\section*{The structure and the statement}

\paragraph{What is measured.}
Two identical NiGeSn contacts lie on a strip of thin p-type GeSn that rests on an insulating support. Strip and contacts have the same width $W$. Each contact has the length $d$ along the strip, and the inner edges are separated by the gap $L$. A steady conventional current $I$ enters through one contact and leaves through the other. The total resistance $R_T$ is the voltage between the two metals divided by $I$. The structure is treated as a model with five premises.

\begin{enumerate}
\item The layer is an ohmic sheet. At each position along the strip it has one potential, the same over its depth and width, and no current bypasses it.
\item The sheet resistance is $R_s$ in the gap and $R_{sk}$ under the metal. Each is uniform, and the step between them adds no resistance of its own.
\item Current passes between layer and metal through the underside of the metal. Its density is the local voltage across the interface divided by a uniform contact resistivity $\rho_c$, for either direction of flow.
\item Each metal is an equipotential.
\item No current flows in the layer beyond the outer end of either contact.
\end{enumerate}

The quantities $R_s$, $R_{sk}$, $\rho_c$, $W$ and $d$ are positive and stay fixed when $L$ is varied.

\paragraph{There are two transfer lengths.}
A contact resistivity has the dimension of resistance times area and a sheet resistance that of resistance, so the root of their ratio is a length. With two sheet resistances we define
\begin{equation}
L_{Tk}=\sqrt{\frac{\rho_c}{R_{sk}}},\qquad
L_T=\sqrt{\frac{\rho_c}{R_s}},\qquad
u=\frac{d}{L_{Tk}} .
\label{eq:defs}
\end{equation}

\paragraph{What is to be shown.}
The total resistance is linear in the gap,
\begin{equation}
R_T(L)=\frac{R_sL}{W}+2R_c,\qquad
R_c=\frac{R_{sk}L_{Tk}}{W}\coth u ,
\label{eq:RT}
\end{equation}
where $R_c$ is the resistance of one contact. Continued to negative $L$, this line reaches zero at $L=-L_0$, with
\begin{equation}
L_0=2\,\frac{R_{sk}}{R_s}\,L_{Tk}\coth\frac{d}{L_{Tk}} .
\label{eq:L0}
\end{equation}

\section*{First derivation: the transmission-line equations}

\paragraph{Where the two equations come from.}
Take the contact through which the current leaves the layer, with $x=0$ at its inner edge and $x=d$ at its outer end. Let $i(x)$ be the current in the layer in the direction of increasing $x$, and $v(x)$ the potential of the layer minus that of the metal. A slice of length $\mathrm{d}x$ has the resistance $R_{sk}\,\mathrm{d}x/W$ along the layer. Since the metal is an equipotential, the drop along the slice is the whole change of $v$. The same slice passes the current $(v/\rho_c)W\,\mathrm{d}x$ into the metal, and by charge conservation $i$ falls by this amount. With a prime for $\mathrm{d}/\mathrm{d}x$,
\begin{equation}
v'=-\frac{R_{sk}}{W}\,i,\qquad i'=-\frac{W}{\rho_c}\,v .
\label{eq:tl}
\end{equation}
Differentiating the second equation and inserting the first gives
\begin{equation}
i''=\frac{R_{sk}}{\rho_c}\,i=\frac{i}{L_{Tk}^2}.
\label{eq:ode}
\end{equation}
Neither equation contains $R_s$, so the length that governs the current under the metal is $L_{Tk}$.

\paragraph{Both boundary conditions concern the current.}
The whole current arrives at the inner edge, so $i(0)=I$, and premise 5 gives $i(d)=0$. The voltage at the outer end is left to follow from the solution. Write the general solution of \eqref{eq:ode} as
\begin{equation}
i(x)=A\sinh\frac{d-x}{L_{Tk}}+B\cosh\frac{d-x}{L_{Tk}} .
\end{equation}
The condition at $x=d$ gives $B=0$, and that at $x=0$ gives $A=I/\sinh u$. The voltage is $v=-\rho_c i'/W$. With $\rho_c/L_{Tk}=R_{sk}L_{Tk}$, which follows from \eqref{eq:defs},
\begin{equation}
i(x)=I\,\frac{\sinh[(d-x)/L_{Tk}]}{\sinh u},\qquad
v(x)=\frac{IR_{sk}L_{Tk}}{W}\,\frac{\cosh[(d-x)/L_{Tk}]}{\sinh u}.
\label{eq:sol}
\end{equation}

\paragraph{Current crowding is contained in this solution.}
The current density through the interface, $v/\rho_c$, decreases from the inner edge to the outer end. At the inner edge it is $\cosh u$ times its value at the outer end and $u\coth u$ times its mean $I/(Wd)$.

\paragraph{Which voltage defines the contact resistance.}
The gap joins the contact at $x=0$, and by premise 2 the potential of the layer is continuous there. The voltage that adds to the drop along the gap is therefore $v(0)$, and
\begin{equation}
R_c=\frac{v(0)}{I}=\frac{R_{sk}L_{Tk}}{W}\coth u .
\label{eq:Rc}
\end{equation}

\paragraph{Why the other contact adds the same amount.}
At the contact through which the current enters, measure $x$ again from the inner edge outward. Equations \eqref{eq:tl} are unchanged, and the boundary conditions become $i(0)=-I$ and $i(d)=0$. By linearity the solution is the negative of \eqref{eq:sol}, so this metal lies higher than the layer at its inner edge by $IR_c$. A path from the first metal along the gap to the second thus has the successive drops $IR_c$, $IR_sL/W$ and $IR_c$. Their sum divided by $I$ is \eqref{eq:RT}. Setting $R_T=0$ gives $L=-2WR_c/R_s$, and inserting \eqref{eq:Rc} gives \eqref{eq:L0}.

\paragraph{Where the factor $R_{sk}/R_s$ sits in the potential profile.}
The current is continuous at the edge $x=0$, so the slope of the potential jumps there from $-IR_s/W$ in the gap to $-IR_{sk}/W$ under the metal. The tangent drawn with the slope under the metal reaches the potential of the metal at $x=L_{Tk}\coth u$. The straight profile of the gap, when continued, reaches it at $x=(R_{sk}/R_s)L_{Tk}\coth u=L_0/2$. The intercept uses the second slope: $L_0$ is the length of uncovered strip that has the same resistance as the two contacts together.

\section*{Second derivation: least dissipation}

\paragraph{The principle and its conditions.}
Thomson's principle applies to a conductor made of linear, positive resistances without internal sources of voltage. Among all steady current distributions that conserve charge and carry a given current $I$ between the terminals, the actual one dissipates the least power. That least power is $I^2R_T$. We find it by direct minimisation, using nothing from the first derivation.

\paragraph{What can be varied.}
In the gap, charge conservation fixes the current at $I$, and the power is $I^2R_sL/W$. Under a contact, choose any continuous function $i(x)$ with a square-integrable derivative, running from $I$ at the inner edge $x=0$ to zero at the outer end $x=d$. Charge conservation then requires the current density $-i'/W$ through the interface. The layer dissipates $R_{sk}i^2/W$ per unit length. The interface dissipates $\rho_c(i'/W)^2$ per unit area, which is $\rho_c i'^2/W$ per unit length, and the equipotential metal dissipates nothing. One contact therefore contributes
\begin{equation}
P_c[i]=\frac{1}{W}\int_0^d\left(R_{sk}\,i^2+\rho_c\,i'^2\right)\mathrm{d}x .
\label{eq:P}
\end{equation}
This expression is unchanged when $i$ changes sign, so it serves for both contacts. Their trial currents can be chosen independently, which gives
\begin{equation}
I^2R_T=\frac{I^2R_sL}{W}+2\min P_c .
\label{eq:split}
\end{equation}

\paragraph{How to build in the end values.}
Subtracting the linear function $I(1-x/d)$ from a trial current leaves a function that vanishes at both ends and has a sine series. Every trial current can thus be written as
\begin{equation}
i(x)=I\left(1-\frac{x}{d}\right)+\sum_{n=1}^{\infty}a_n\sin\frac{n\pi x}{d},
\label{eq:trial}
\end{equation}
with real coefficients $a_n$. The linear term describes uniform transfer through the interface. The sines redistribute the transfer without changing its total.

\paragraph{Why the modes separate.}
On the interval from $0$ to $d$ the sines are mutually orthogonal. The cosines that appear in $i'$ are orthogonal to each other and to a constant. Each squared sine or cosine integrates to $d/2$, and one integration by parts gives
\begin{equation}
\int_0^d\left(1-\frac{x}{d}\right)\sin\frac{n\pi x}{d}\,\mathrm{d}x=\frac{d}{n\pi}.
\end{equation}
By Parseval's theorem the two integrals in \eqref{eq:P} are
\begin{equation}
\int_0^d i^2\,\mathrm{d}x=\frac{I^2d}{3}+d\sum_{n=1}^{\infty}\left(\frac{2Ia_n}{n\pi}+\frac{a_n^2}{2}\right)
\end{equation}
and
\begin{equation}
\int_0^d i'^2\,\mathrm{d}x=\frac{I^2}{d}+\sum_{n=1}^{\infty}\frac{n^2\pi^2a_n^2}{2d}.
\end{equation}
Inserting $\rho_c=R_{sk}d^2/u^2$ from \eqref{eq:defs}, we obtain
\begin{equation}
\frac{WP_c}{R_{sk}d}=I^2\left(\frac{1}{u^2}+\frac13\right)
+\sum_{n=1}^{\infty}\left(\frac{2Ia_n}{n\pi}+\frac{u^2+n^2\pi^2}{2u^2}\,a_n^2\right).
\label{eq:quad}
\end{equation}
No term couples two different coefficients.

\paragraph{Why the stationary point is a minimum.}
Completing the square turns the $n$th term of the sum into
\begin{equation}
\frac{u^2+n^2\pi^2}{2u^2}\,(a_n-\bar a_n)^2-\frac{2I^2u^2}{n^2\pi^2(u^2+n^2\pi^2)},
\qquad
\bar a_n=-\frac{2Iu^2}{n\pi(u^2+n^2\pi^2)} .
\label{eq:square}
\end{equation}
The factor in front of the square is positive, so each term is least at $a_n=\bar a_n$. These coefficients fall off as $n^{-3}$. The series \eqref{eq:trial} and its derivative then converge uniformly, and the minimising current is an allowed trial current.

\paragraph{Where the hyperbolic cotangent comes from.}
Split the remainder in \eqref{eq:square} into partial fractions:
\begin{equation}
\frac{2u^2}{n^2\pi^2(u^2+n^2\pi^2)}=\frac{2}{n^2\pi^2}-\frac{2}{u^2+n^2\pi^2}.
\end{equation}
By Euler's sum $\sum_{n\ge1}n^{-2}=\pi^2/6$, the first fractions add up to $1/3$ and cancel the $1/3$ in \eqref{eq:quad}. What remains is
\begin{equation}
\min P_c=\frac{I^2R_{sk}d}{W}\left(\frac{1}{u^2}+\sum_{n=1}^{\infty}\frac{2}{u^2+n^2\pi^2}\right).
\label{eq:series}
\end{equation}
Euler's product $\sinh u=u\prod_{n\ge1}[1+u^2/(n^2\pi^2)]$ has, for $u>0$, the logarithmic derivative
\begin{equation}
\coth u=\frac1u+\sum_{n=1}^{\infty}\frac{2u}{u^2+n^2\pi^2}.
\end{equation}
The bracket in \eqref{eq:series} is therefore $(\coth u)/u$. With $d/u=L_{Tk}$, equation \eqref{eq:split} becomes
\begin{equation}
R_T=\frac{R_sL}{W}+\frac{2R_{sk}L_{Tk}}{W}\coth u
=\frac{R_s}{W}\left(L+2\,\frac{R_{sk}}{R_s}\,L_{Tk}\coth u\right).
\end{equation}
This is the line \eqref{eq:RT}, and its zero has the magnitude \eqref{eq:L0}.

\paragraph{Two bounds come with this route.}
Setting all $a_n$ to zero gives more than the least power. Dropping the positive sum in \eqref{eq:series} gives less. Since $R_c=\min P_c/I^2$,
\begin{equation}
\frac{\rho_c}{Wd}<R_c<\frac{\rho_c}{Wd}+\frac{R_{sk}d}{3W}.
\label{eq:bounds}
\end{equation}

\section*{What each route assumes}

\paragraph{The first route.}
It assumes a single-valued potential, Ohm's law at each point of the layer and the interface, and charge conservation in each slice. Premise 4 lets the drop along the layer stand for the change of $v$. The uniformity of $R_{sk}$ and $\rho_c$ gives \eqref{eq:ode} a constant coefficient and hence hyperbolic solutions. Premise 5 selects the solution, and continuity of potential and current at the inner edges joins the three parts in series. No extremum principle is used.

\paragraph{The second route.}
It assumes charge conservation for every trial current, a power that is quadratic in the currents with positive coefficients, and Thomson's principle. No local potential is introduced. Premise 4 removes the metal from the power, premise 2 excludes a term at the step, and premise 5 fixes the end value of the trial currents. Uniformity is what makes the modes separate in \eqref{eq:quad}. The mathematical inputs are the completeness of the sine and cosine series, Parseval's theorem, and Euler's sum and product.

\paragraph{What they share.}
Change $i$ by a small $\delta i$ that vanishes at both ends. To first order, after an integration by parts, \eqref{eq:P} changes by
\begin{equation}
\delta P_c=\frac{2}{W}\int_0^d\left(R_{sk}\,i-\rho_c\,i''\right)\delta i\;\mathrm{d}x .
\end{equation}
This vanishes for every $\delta i$ when \eqref{eq:ode} holds, so the two routes find the same current. They are independent calculations on one model, and the range of validity of both is given by premises 1 to 5. Neither restricts $d/L_{Tk}$ or $R_{sk}/R_s$.

\paragraph{A straight line needs less than the formula does.}
If $R_{sk}$ and $\rho_c$ vary with $x$, in the same way under both contacts and for every gap, they stay inside the integral \eqref{eq:P} and the decomposition \eqref{eq:split} still holds. The plot of $R_T$ against $L$ is then still straight, with the slope $R_s/W$. Its straightness therefore does not establish the uniformity that led to \eqref{eq:L0}.

\section*{Reading the intercept}

\paragraph{How it differs from $2L_T$.}
Dividing \eqref{eq:L0} by $2L_T$ gives
\begin{equation}
\frac{L_0}{2L_T}=\sqrt{\frac{R_{sk}}{R_s}}\,\coth u .
\end{equation}
For $R_{sk}=R_s$ this ratio tends to one as $u\to\infty$. For $R_{sk}>R_s$ it exceeds one at every contact length. For $R_{sk}<R_s$ the two factors act in opposite directions and cancel at the single length for which $\tanh u=\sqrt{R_{sk}/R_s}$. Identifying $L_0$ with $2L_T$ yields the apparent contact resistivity
\begin{equation}
\rho_{\mathrm{app}}=R_s\left(\frac{L_0}{2}\right)^2=\rho_c\,\frac{R_{sk}}{R_s}\coth^2u .
\label{eq:app}
\end{equation}
Lengthening the contact takes the factor $\coth^2u$ to one and leaves the factor $R_{sk}/R_s$.

Identifying $L_0$ with $2L_T$ thus misjudges $\rho_c$ by the factor in \eqref{eq:app}, which is plotted against $u$ for $R_{sk}/R_s$ = 2.5, 1 and 0.40. Short contacts overestimate $\rho_c$ in all three cases, and for long contacts each curve levels off at its own $R_{sk}/R_s$. The lowest curve passes through the true value at $u$ = 0.745, where the two factors cancel, and underestimates $\rho_c$ beyond it.

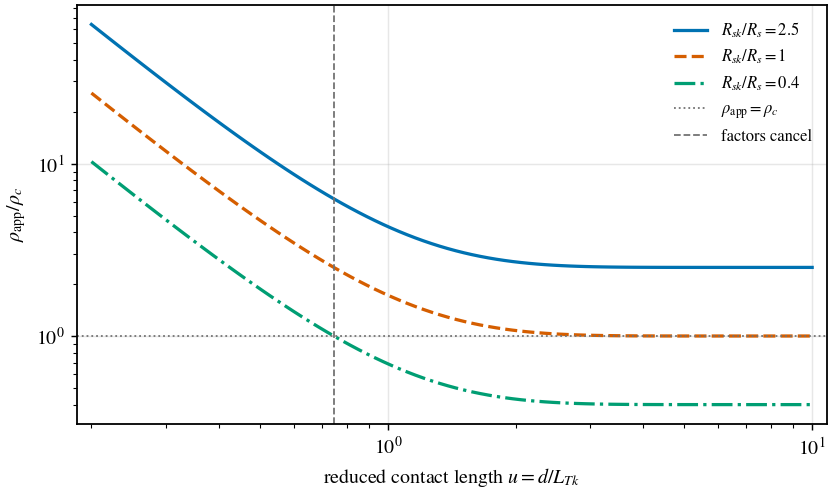

\paragraph{Slope and intercept leave one unknown open.}
With $W$ and $d$ known, the line supplies $R_s$ and $R_c$. Solving \eqref{eq:Rc} and \eqref{eq:defs} for the properties under the metal gives
\begin{equation}
R_{sk}=\frac{WR_c}{d}\,u\tanh u,\qquad \rho_c=WR_cd\,\frac{\tanh u}{u}.
\label{eq:family}
\end{equation}
Every $u>0$ gives a pair that reproduces the same line. A probe that draws no current and senses the layer at the outer end supplies the missing datum, the end resistance $R_E=v(d)/I$. From \eqref{eq:sol},
\begin{equation}
\frac{R_c}{R_E}=\cosh u ,
\label{eq:end}
\end{equation}
which fixes $u$ and, through \eqref{eq:family}, both unknowns.

\paragraph{Numbers for a model NiGeSn contact.}
Assume a p-type GeSn layer of thickness 40 nm and uniform resistivity 20 $\Omega\,\mu$m. Assume that the NiGeSn replaces its upper part and leaves 16 nm of the same resistivity underneath, with an assumed $\rho_c$ of 100 $\Omega\,\mu\mathrm{m}^2$. All results that follow belong to this model. Resistivity divided by thickness gives the sheet resistances $R_s$ = 500 $\Omega$ and $R_{sk}$ = 1250 $\Omega$. Then $L_{Tk}$ = 0.283 $\mu$m and $2L_T$ = 0.894 $\mu$m. For a width of 50 $\mu$m, equations \eqref{eq:Rc}, \eqref{eq:L0} and \eqref{eq:app} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$d$ ($\mu$m) & $u$ & $R_c$ ($\Omega$) & $L_0$ ($\mu$m) & $\rho_{\mathrm{app}}/\rho_c$ \\
\hline
0.1 & 0.354 & 20.8 & 4.17 & 21.7 \\
0.5 & 1.77 & 7.50 & 1.50 & 2.81 \\
2 & 7.07 & 7.07 & 1.41 & 2.50 \\
\hline
\end{tabular}
\end{center}

In each row $L_0$ exceeds $2L_T$. In the last row the ratio $\rho_{\mathrm{app}}/\rho_c$ agrees with $R_{sk}/R_s$ = 2.50 to the figures shown. For the middle row, \eqref{eq:bounds} places $R_c$ between 4 $\Omega$ and 8.17 $\Omega$, and keeping the first sine with its coefficient $\bar a_1$ lowers the upper bound to 7.56 $\Omega$. The end resistance of that contact is 2.49 $\Omega$. Its intercept, read as $2L_T$, gives an apparent resistivity of 281 $\Omega\,\mu\mathrm{m}^2$, whereas \eqref{eq:end} and \eqref{eq:family} return the assumed 100 $\Omega\,\mu\mathrm{m}^2$.